**1. The rightmost teal circle belongs to a ring of 160 cells. How many $k$ values does the bulk formula need for the same error?**

Move left from that circle at constant height until you meet a dark blue square, then read $N$ below it. The answer is sixteen times smaller than 160.

Both methods compute the same quantity: the mode charge $Z^*$, the change of dipole per cell when the two sublattices of a chain shift against each other, divided by the shift. The chain is a tight-binding model with two sites per cell, not a particular material. A ring of $N$ cells has $N$ allowed values of $k$, so the horizontal axis counts both.

**2. Why do the circles follow a line of slope $-2$, and not $-1$?**

The ring finds the electrons' position from links $s_k$, the overlaps between occupied states at neighbouring $k$ values (their cell-periodic parts). The spacing is $\delta = 2\pi/(Na)$, with $a$ the cell length. For small $\delta$ the phase of a link is $\delta A$, where $A$ measures how fast the state's phase turns with $k$.

Exchange the two ends of a link: the overlap becomes its complex conjugate, and its phase changes sign. Expanded about the midpoint, the phase can therefore hold only odd powers:

$$\text{phase} = \delta A + B\delta^3 + \dots$$

The ring adds $N$ phases, divides by $\delta$ and shares the result among $N$ cells. What remains of the unwanted term is $\delta^2 \propto N^{-2}$. A surviving $\delta^2$ term in the phase would have left an error $\propto N^{-1}$. Check the circles at 20 and 80: four times the cells lowers the error by about sixteen, not four.

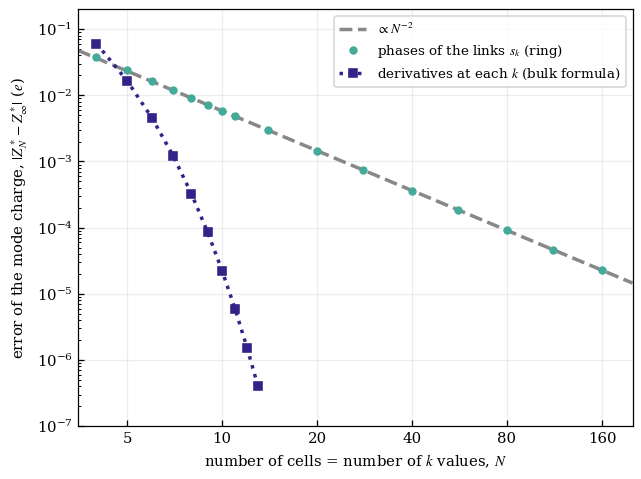

**3. Does the ring's error come from having too few $k$ values, or from the links between them?**

Compare the two symbols above $N=10$. The bulk formula takes exact derivatives at each $k$ and averages them, so its only error is that of sampling. Its square lies more than two decades below the circle. Ten $k$ values are thus ample for the average; nearly all of the ring's error comes from replacing a derivative by a finite step from one $k$ to the next.

Now look at the leftmost pair and decide which method you would choose for four cells. There, sampling is still a serious problem, and exact derivatives don't cure it.

**4. The squares bend ever more steeply downwards, so no power of $N$ describes them. What sets their pace?**

Read the squares at $N=5$ and $N=13$: about $1.7\times10^{-2}$ and $4\times10^{-7}$. Eight added cells reduce the error by about $4\times10^4$, which is a factor of about 3.8 per cell. This is nearly exponential decay.

The reason lies in Fourier series. An average over $N$ equally spaced $k$ values removes every harmonic $e^{inka}$ exactly, unless $n$ is a multiple of $N$. The error is therefore governed by the $N$th harmonic of the averaged function, and for a smooth periodic function the high harmonics die exponentially.

Their decay rate depends on how far $k$ must move into the complex plane before the function becomes singular. Here that happens where the two bands meet. Their energies, in eV, are

$$E=\pm\sqrt{1.5^2+4\cos^2(ka/2)},$$

which never vanish for real $k$. Put $ka=\pi+2iy$. Then $\cos^2(ka/2)=-\sinh^2y$, and $E=0$ requires $\sinh y=0.75$, so $y=\ln 2$. The $N$th harmonic falls as $e^{-2yN}=4^{-N}$, apart from a slowly growing prefactor that keeps the observed factor a little below 4.

So the gap sets the pace. Halve the 1.5 eV, and with it the gap, and $\sinh y=0.375$ gives a limiting factor of only about 2.1 per cell. The squares would descend more slowly, while the circles, at large $N$, would still follow slope $-2$: that exponent comes from the symmetry of a link, not from the size of the gap.